Particle-particle RPA and TDA: addition energies, multiplets, and the two-electron limit

1. Premises and conventions

I want the states of an N-electron system from the response of its closed-shell (N−2)-electron parent. I set ħ = 1 in the derivation. The spin orbitals are orthonormal and finite in number, and p† and a_p create and annihilate an electron in p. With ⟨pq||rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩, the Hamiltonian is

H = Σ_pq h_pq p†a_q + ¼ Σ_pqrs ⟨pq||rs⟩ p†q†a_s a_r.   (1)

The parent is a Hartree–Fock determinant Φ with N−2 electrons. Indices i, j, k, l are occupied in Φ, a, b, c, d are empty, and p to u are general. The canonical orbitals diagonalise the Fock matrix

f_pr = h_pr + Σ_us ⟨pu||rs⟩ ρ_su,   ρ_su = ⟨u†a_s⟩,   (2)

so that f_pr = e_p δ_pr and ρ_pq = n_p δ_pq, with n = 1 for occupied and n = 0 for empty orbitals.

I probe Φ with a weak pairing field, which adds and removes two electrons:

H′(t) = ½ Σ_pq D_pq e^(−iωt) p†q† + h.c.,   D_pq = −D_qp.   (3)

The frequency has a small positive imaginary part, so the field grows from zero in the past. The measured quantity is the pair amplitude κ_pq = ⟨a_q a_p⟩, which is antisymmetric and vanishes in Φ.

The one approximation of the response calculation is mean-field closure: the driven state remains a quasiparticle vacuum, so Wick's theorem factorises its expectation values into ρ and κ.

2. What the poles mean

Let |0⟩ be the exact (N−2)-electron ground state with energy E_0, and write the part of H′ proportional to e^(−iωt) as V e^(−iωt). V adds two electrons. First-order perturbation theory gives, for O = a_q a_p,

κ_pq(ω) = Σ_n ⟨0|O|n⟩⟨n|V|0⟩ / [ω − (E_n − E_0)]
   − Σ_m ⟨0|V|m⟩⟨m|O|0⟩ / [ω − (E_0 − E_m)].   (4)

The first sum comes from the perturbed ket. V|0⟩ has N electrons, so n runs over N-electron states. The second comes from the perturbed bra. O|0⟩ has N−4 electrons, so m runs over those states. The poles of the first kind are the addition energies ω_n = E_n(N) − E_0(N−2). The parent energy cancels from their differences:

E_n(N) − E_n′(N) = ω_n − ω_n′.   (5)

Excitation energies of the N-electron system are therefore differences of addition energies.

3. Equation of motion for the pair amplitude

The anticommutators give

[a_p, H] = Σ_r h_pr a_r + ½ Σ_urs ⟨pu||rs⟩ u†a_s a_r.   (6)

The factor ¼ became ½ because a_p can contract with either creation operator, and the two results are equal by antisymmetry. Now i dκ_pq/dt = ⟨a_q [a_p, H]⟩ + ⟨[a_q, H] a_p⟩ when the field is off.

In the first term I move u† to the left with a_q u† = δ_qu − u†a_q. The δ part gives the pair potential

Δ_pq = ½ Σ_rs ⟨pq||rs⟩ κ_rs.   (7)

The remaining four-operator average factorises as

⟨u†a_q a_s a_r⟩ = ρ_qu κ_rs − ρ_su κ_rq + ρ_ru κ_sq.   (8)

Multiply (8) by −½⟨pu||rs⟩ and sum. The first piece gives −(Δρᵀ)_pq. The other two are equal after exchanging r and s, and together give Σ_urs ⟨pu||rs⟩ρ_su κ_rq. This completes h to f. The term with [a_q, H] is treated in the same way and gives (κfᵀ)_pq − (ρΔ)_pq. Hence

i dκ/dt = fκ + κfᵀ + Δ − ρΔ − Δρᵀ.   (9)

The field enters through [a_p, ½ΣD_rs r†s†] = Σ_s D_ps s†. The same two steps turn this into D − ρD − Dρᵀ, times e^(−iωt). The Hermitian-conjugate part of H′ contains two annihilators and commutes with a_q a_p. So D adds to Δ in (9).

I next linearise. Under a_p → e^(iθ)a_p the parent averages are unchanged, while D acquires a phase. A first-order change of ρ would be linear in D or D* and would acquire that phase, but ρ itself is invariant. The first-order change of ρ is therefore zero, and f and ρ keep their parent values. With κ(t) = κe^(−iωt),

ωκ_pq = (e_p + e_q)κ_pq + (1 − n_p − n_q)(Δ_pq + D_pq).   (10)

The occupation factor is +1 for two empty orbitals, −1 for two occupied orbitals and 0 for one of each. Mixed pairs are not driven and drop out.

4. The pp-RPA equations

I name X_ab = κ_ab for a < b and Y_ij = κ_ij for i < j. Restricting the sum in (7) to ordered pairs removes its factor ½. For Y, I multiply (10) by −1. The result is

Σ_c<d A_ab,cd X_cd + Σ_k<l B_ab,kl Y_kl + D_ab = ωX_ab,
Σ_c<d (B†)_ij,cd X_cd + Σ_k<l C_ij,kl Y_kl + D_ij = −ωY_ij,   (11)

A_ab,cd = δ_ac δ_bd (e_a + e_b) + ⟨ab||cd⟩,
B_ab,ij = ⟨ab||ij⟩,
C_ij,kl = −δ_ik δ_jl (e_i + e_j) + ⟨ij||kl⟩.   (12)

At a pole the equations have a solution without a field:

M z = ωW z,   M = [[A, B], [B†, C]],   W = diag(1, −1),   z = (X, Y).   (13)

These are the particle-particle RPA equations.

To separate addition from removal poles I assume that a real number μ exists for which M − 2μW is positive definite. Multiplying (13) by z† after the shift gives

z†(M − 2μW)z = (ω − 2μ) z†Wz.   (14)

The left side is positive and z†Wz = X†X − Y†Y is real. So z†Wz is nonzero, ω is real, and the sign of ω − 2μ equals the sign of X†X − Y†Y. Solutions with positive norm lie above 2μ and are the addition energies. Those with negative norm lie below and are the removal energies. By Sylvester's law of inertia, (M − 2μW)^(−1/2) W (M − 2μW)^(−1/2) has as many positive eigenvalues as W. There is thus one addition solution per particle pair.

5. The TDA equations

Setting Y = 0 and keeping the first line of (11) gives the particle-particle TDA,

A X = ωX.   (15)

I can identify A with a Hamiltonian matrix. Let Φ_cd = c†d†Φ. The state exp(z c†d†)Φ, with z here a small number, is a quasiparticle vacuum. To first order in z it is Φ + zΦ_cd, its one independent pair amplitude is κ_cd = z, and its ρ is that of Φ. Wick's theorem holds for it, so (9) applies and the coefficient of z in ⟨[a_b a_a, H]⟩ is A_ab,cd. Computed directly, the same coefficient is

⟨Φ|[a_b a_a, H]|Φ_cd⟩ = ⟨Φ_ab|H|Φ_cd⟩ − ⟨Φ|H a_b a_a c†d†|Φ⟩.

The orbitals a to d are empty in Φ, so a_b a_a c†d†Φ = δ_ac δ_bd Φ for ordered pairs. Therefore

A_ab,cd = ⟨Φ_ab|H|Φ_cd⟩ − δ_ac δ_bd ⟨Φ|H|Φ⟩.   (16)

The TDA is configuration interaction for two electrons outside a frozen parent determinant.

6. Exactness for two electrons

For N = 2 the parent has no electrons: Φ is the vacuum. There are no occupied orbitals, hence no hole pairs, and B and C are absent. RPA and TDA coincide. Moreover ρ = 0, f = h and ⟨Φ|H|Φ⟩ = 0, so (16) becomes

A_ab,cd = ⟨ab|H|cd⟩,   (17)

where |ab⟩ = a†b†|vacuum⟩. The ordered pairs a < b span every two-electron state of the chosen orbital basis. Equation (15) is then the full-CI eigenvalue problem in that basis, and each ω is a total energy.

The closure step also costs nothing here. To first order in D the driven state is the vacuum plus a two-electron part. The three annihilators in u†a_q a_s a_r destroy that part, so the average in (8) is zero. The right side of (8) is zero as well, because ρ = 0.

If Kohn–Sham eigenvalues replace e_p, (17) survives under two conditions: the Hartree-exchange-correlation potential vanishes at zero density, and the pair interaction remains ⟨ab||cd⟩.

7. Singlet and triplet blocks

Let the parent be a restricted closed shell, with spin-independent H and real spatial orbitals. From here a, b, c, d label spatial orbitals. For a pair with spins α and β, the two spin orderings in (7) contribute equally, and

Δ_aα,bβ = Σ_cd ⟨ab|cd⟩ κ_cα,dβ.   (18)

Since ⟨ab|cd⟩ = ⟨ba|dc⟩, this map preserves the symmetry of κ under exchange of its spatial labels. So does the orbital-energy term. Symmetric amplitudes are singlets and antisymmetric amplitudes are triplets, and the two never mix. With normalised pairs the interaction elements are

singlet, a ≤ b, c ≤ d:  (⟨ab|cd⟩ + ⟨ab|dc⟩) / √[(1 + δ_ab)(1 + δ_cd)],
triplet, a < b, c < d:  ⟨ab|cd⟩ − ⟨ab|dc⟩.   (19)

The root arises from the rescaling x_ab = κ_ab √[2/(1 + δ_ab)]. The same expressions hold in B and C with the corresponding labels. Equal-spin pairs have the triplet element directly, so the three triplet components are degenerate.

8. Numerical illustration: O₂ from closed-shell O₂²⁺

I use a model π shell for O₂. The parent O₂²⁺ has the bonding pair u_x, u_y filled and the antibonding pair g_x, g_y empty. All other shells are frozen. On atoms 1 and 2 with p orbitals x and y across the bond,

u_x = (x₁ + x₂)/√2,   g_x = (x₁ − x₂)/√2,

and likewise for y. The assumed parameters are a hopping energy t = 3 eV, an on-site repulsion between x and y densities U′ = 12 eV, an on-site exchange integral J = 1 eV, and an interatomic density repulsion V = 9 eV. The one-electron energies are ∓t for u and g about a common centre. Products of orbitals on different atoms are neglected, as is the interatomic interaction of xy distributions. Invariance under rotation about the bond fixes the on-site repulsion within one orbital at U = U′ + 2J.

Orbital gap. The Coulomb fields of the four u electrons on u_x and g_x are equal, as are the exchange terms with u_y. The exchange with u_x lowers u_x by (U + V)/2 and g_x by (U − V)/2. So

G = e_g − e_u = 2t + V = 15 eV.   (20)

Pair channels. Both electrons enter g orbitals, so all states are gerade. The antisymmetric combination of x and y is ³Σg⁻. The symmetric one, together with xx − yy, is ¹Δg. The sum xx + yy is ¹Σg⁺. Each particle pair couples to the u pair of the same symmetry, leaving 2×2 problems with

A = 2e_g + v,   C = −2e_u + v,   B = w.   (21)

A product gg or uu has the same sign on both atoms, while gu has opposite signs. Thus v contains +V and w contains −V:

³Σg⁻:  v = (U′ + V − J)/2,   w = (U′ − V − J)/2
¹Δg:   v = (U′ + V + J)/2,   w = (U′ − V + J)/2
¹Σg⁺:  v = (U′ + V + 3J)/2,   w = (U′ − V + 3J)/2   (22)

The determinant condition (A − ω)(C + ω) = w² has the addition root

ω = e_g + e_u + S,   S = √[(G + v)² − w²].   (23)

With 2μ = e_g + e_u, the shifted matrix has G + v twice on its diagonal and w off it. It is positive definite when G + v > |w|, which holds in all three channels. The values in eV are

³Σg⁻:  v = 10.000,   w = 1.000,   S = 24.980
¹Δg:   v = 11.000,   w = 2.000,   S = 25.923
¹Σg⁺:  v = 12.000,   w = 3.000,   S = 26.833

The sum e_g + e_u cancels from the differences. In the TDA the energies above ³Σg⁻ are differences of v, namely J and 2J. The model therefore gives

¹Δg:   TDA 1.000 eV,   RPA 0.943 eV
¹Σg⁺:  TDA 2.000 eV,   RPA 1.853 eV

Both methods place the triplet lowest, followed by ¹Δg and ¹Σg⁺. For these parameters the coupling to hole pairs reduces both excitation energies. The three multiplets, including the open-shell triplet, come from one closed-shell parent.

The RPA excitation energies fall further below the constant TDA values as the on-site repulsion U′ grows, and the reduction is larger for ¹Σg⁺ than for ¹Δg. The curves show both energies above ³Σg⁻ as functions of U′, with t = 3 eV, J = 1 eV and V = 9 eV held fixed. The vertical line marks the value U′ = 12 eV used above.

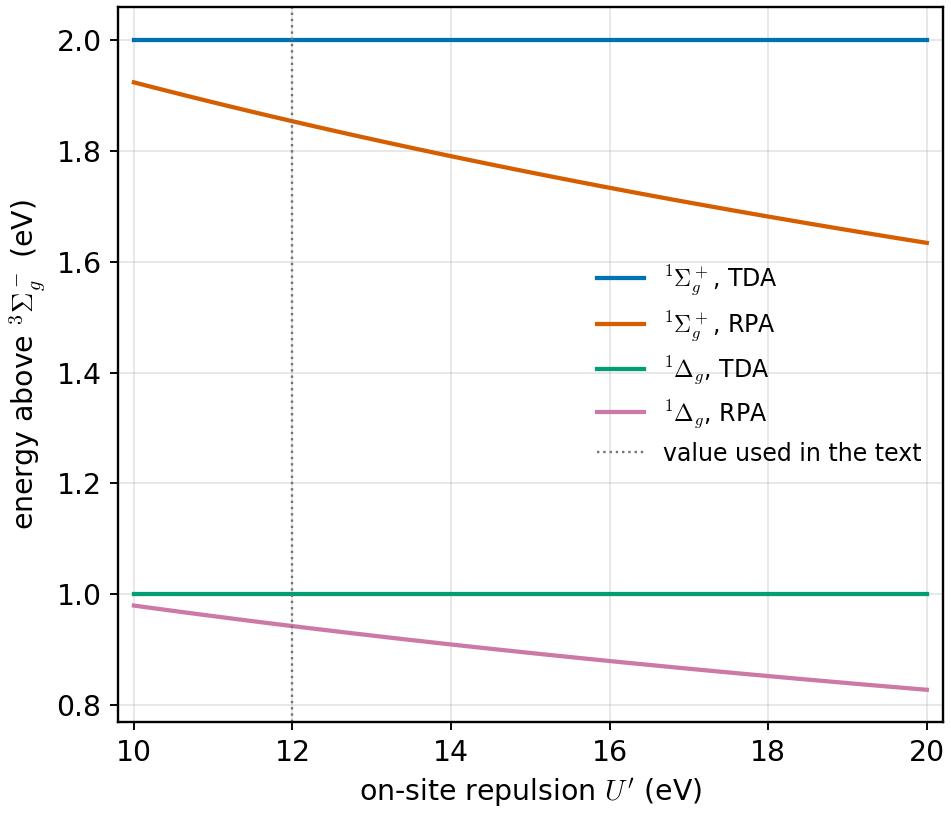

